**Isotropic exchange in the spinon continuum of a spin-1/2 chain**

A Heisenberg chain couples neighbouring spins equally along x, y and z. To see what this assumption does, let the z coupling differ:

H = J Σ [SˣSˣ + SʸSʸ + Δ SᶻSᶻ], each product taken on neighbouring sites.

Here J > 0, spins are in units of ħ, and the lattice spacing is 1. The chain is an infinitely long ring at zero temperature and zero field. Write Δ = cos γ with 0 < γ < π/2; the isotropic chain is the limit γ → 0.

**Where isotropy enters**

The Bethe ansatz describes the ground state by a filled sea of real numbers x, called roots. Define

aₙ(x) = (γ/π) sin(nγ) / [cosh(2γx) − cos(nγ)].

Relative to the fully polarised state, whose energy per site is JΔ/4, each root contributes −πJ (sin γ/γ) a₁(x). The root density per site, ρ, obeys

ρ(x) + ∫ a₂(x−y) ρ(y) dy = a₁(x).

Isotropy enters here: as γ → 0, aₙ becomes (n/2π)/(x² + n²/4) and sin γ/γ becomes 1.

The Fourier transform of aₙ is sinh[(π/γ − n)k/2] / sinh[πk/(2γ)]. Solving for the transform of ρ gives 1/[2 cosh(k/2)], so

ρ(x) = 1/[2 cosh(πx)].

The anisotropy has cancelled from the density. It remains in the energies.

**Correction to the spinons**

A spinon is a hole in the sea. Its energy follows from the same linear equation, with the root energy as source: ε = πJ (sin γ/γ) ρ(x). Its momentum is p = 2π ∫ ρ dx′ from x to ∞, which gives sin p = 1/cosh(πx). Therefore

ε(p) = (π/2) J (sin γ/γ) sin p, 0 < p < π.

Two spinons with total momentum q = p₁ + p₂ have energy

ω = πJ (sin γ/γ) sin(q/2) cos[(p₁ − p₂)/2].

Varying p₁ at fixed q fills the range

(π/2) J (sin γ/γ) |sin q| ≤ ω ≤ πJ (sin γ/γ) |sin(q/2)|.

For small 1 − Δ, γ² ≈ 2(1 − Δ), so sin γ/γ ≈ 1 − (1 − Δ)/3. To first order, both edges shrink by the fraction (1 − Δ)/3.

**Correction to the ground state**

Adding the root energies gives

E₀/N = J cos γ/4 − J (sin γ/γ) K,

K = π ∫ a₁ρ dx = ln 2 − ∫₀^∞ tanh(k/2) / [exp(πk/γ) − 1] dk.

For small γ, tanh(k/2) may be replaced by k/2, so K ≈ ln 2 − γ²/12. Collecting terms through γ²,

E₀/N ≈ J (1/4 − ln 2) [1 − (1 − Δ)/3].

The Hulthén energy is rescaled by the same factor.

Δ is varied at fixed J in the plot, which shows the continuum edges at fixed q and the ground-state energy, each divided by its isotropic value. Near Δ = 1 both ratios follow the common first-order line. Towards Δ = 0 they separate: the edges fall below the line, while the ground-state ratio stays above it.

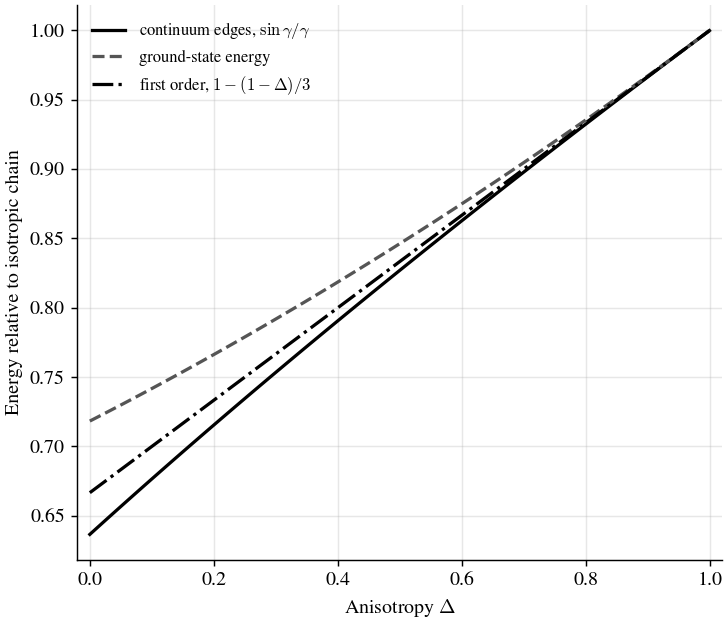

**Size in a model chain**

Take a model of effective spin-1/2 chains of the YbAlO₃ kind, with assumed values J = 0.2 meV and Δ = 0.9.

| Quantity | Isotropic (meV) | First correction (meV) |
|---|---|---|
| Top of continuum, q = π | 0.628 | −0.0209 |
| Ground-state energy per site | −0.0886 | 0.00295 |

The first-order factor is 0.9667; the full sin γ/γ is 0.9664. The edges depend on J and Δ through the product J sin γ/γ alone. Reading this model's continuum with the isotropic formula would therefore return 0.193 meV instead of J. The edges by themselves cannot separate a weaker exchange from an easy-plane anisotropy.